# How far can the linear formula for strained mobility be trusted?

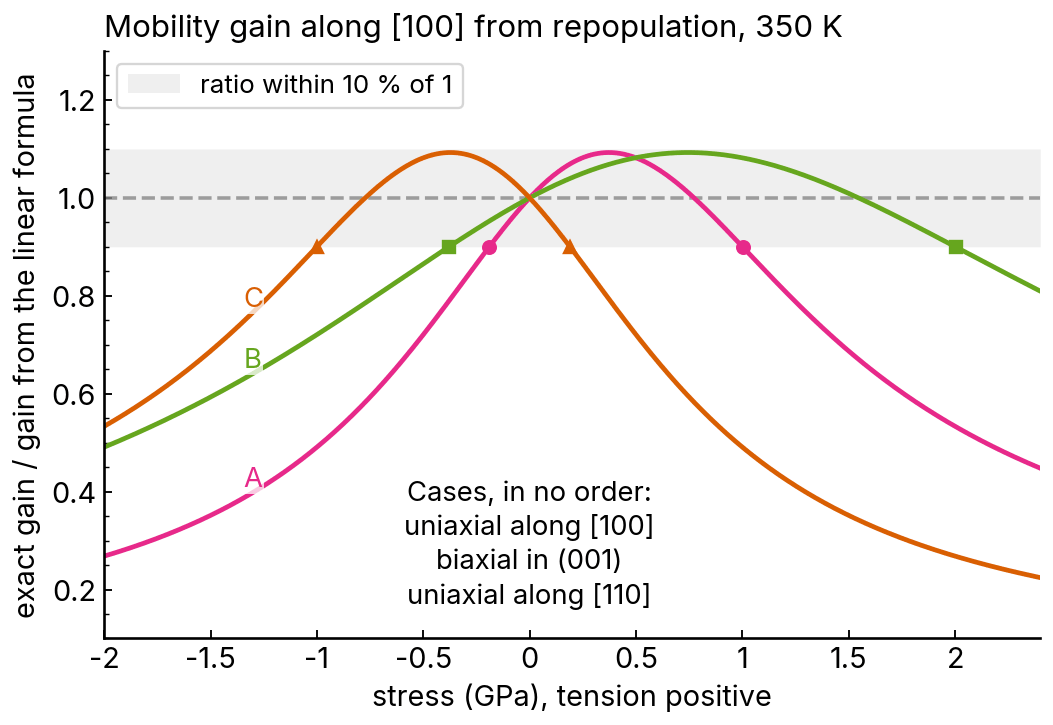

Stress a cubic semiconductor, and its electrons redistribute. In the model behind these curves they occupy three energy valleys, one along each cube axis x, y and z. Electrons in a valley are heavy along its axis and light across it, so emptying the x valley raises the mobility along [100]. The linear formula says that this gain is proportional to stress. The curves show the exact gain divided by that prediction. Only the redistribution is counted: masses and scattering time stay fixed.

The aim is a range of validity stated in energy, which isn't on either axis.

**Which curve is which**

Equal tension along x and y (biaxial) lowers the z valley relative to the other two. A [110] tension acts on these valleys like a biaxial one of half the size, so its curve is the same shape stretched by two: B. Tension along [100] does the opposite of biaxial tension, raising one valley above the other two. That gives a mirror-image pair, A and C. The next step shows that A is the biaxial case.

**From stress to energy**

Let $\delta$ be the energy by which the z valley lies below the other two, divided by the thermal energy $kT$. Under biaxial stress, the Boltzmann factors give the x valley a share

$$n_x=\frac{1}{e^{\delta}+2}\approx\frac13-\frac{\delta}{9}\quad\text{for small }\delta .$$

The linear formula therefore lets the x valley lose $\delta/9$ of all electrons. It can't really lose more than the $1/3$ it started with. Under strong tension the plotted ratio must approach

$$\frac{1/3}{\delta/9}=\frac{3}{\delta}.$$

For [100] tension, the x valley is the one that rises. The linear loss is then $2\delta/9$, with $\delta$ now the size of the splitting, and the ratio approaches $1.5/\delta$. At the right edge, one curve of the mirror pair should therefore be half as high as the other. Compare the ends of A and C: the lower one belongs to [100] tension.

Now read A at 2.4 GPa: $0.45\pm0.01$. Hence

$$\delta=\frac{3}{0.45}=6.7\pm0.15,$$

or $2.78\pm0.06$ per GPa. At 350 K, $kT=30.2$ meV, so the valleys separate by about $84\pm2$ meV per GPa. The few electrons still left in the x valley change this by less than 1 %.

**The range**

The circles mark where A leaves the grey band. I read them at $-0.19$ and $1.00$ GPa, each to $\pm0.02$ GPa. Multiplying by the splitting per GPa, and adding the percentage errors, gives:

| Lowest in energy | Splitting at the 10 % limit | In units of $kT$ |
|---|---|---|
| one valley | $84\pm4$ meV | $2.8\pm0.1$ |
| two valleys | $16\pm2$ meV | $0.53\pm0.07$ |

The formula lasts about five times as far when a single valley is lowest. The triangles on C tell the same story with the sign of the stress reversed.

**Why one side lasts so long**

Follow A to the right from zero. It first rises above the dashed line: the single low valley draws electrons in faster than the straight-line rule allows. Later the x valley runs short of electrons to lose, and the curve bends down through 1 again. Two departures from linearity, of opposite sign, offset each other.

The long range also depends on the tolerance chosen. Look at how little room the peak leaves below the top of the grey band. With a 5 % tolerance the curve would leave the band on the way up and re-enter it on the way down, cutting the range in two.

**Using the result**

Only the splitting divided by $kT$ matters, so the permitted stress grows in proportion to absolute temperature. At 300 K the biaxial limits shrink by a factor $300/350$, to about $-0.16$ and $+0.86$ GPa.

For a 10 % tolerance, then, the linear formula is good enough up to a splitting of nearly $3kT$ if one valley is lowest, but only about $\tfrac12kT$ if two are.

Run time: a run of the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
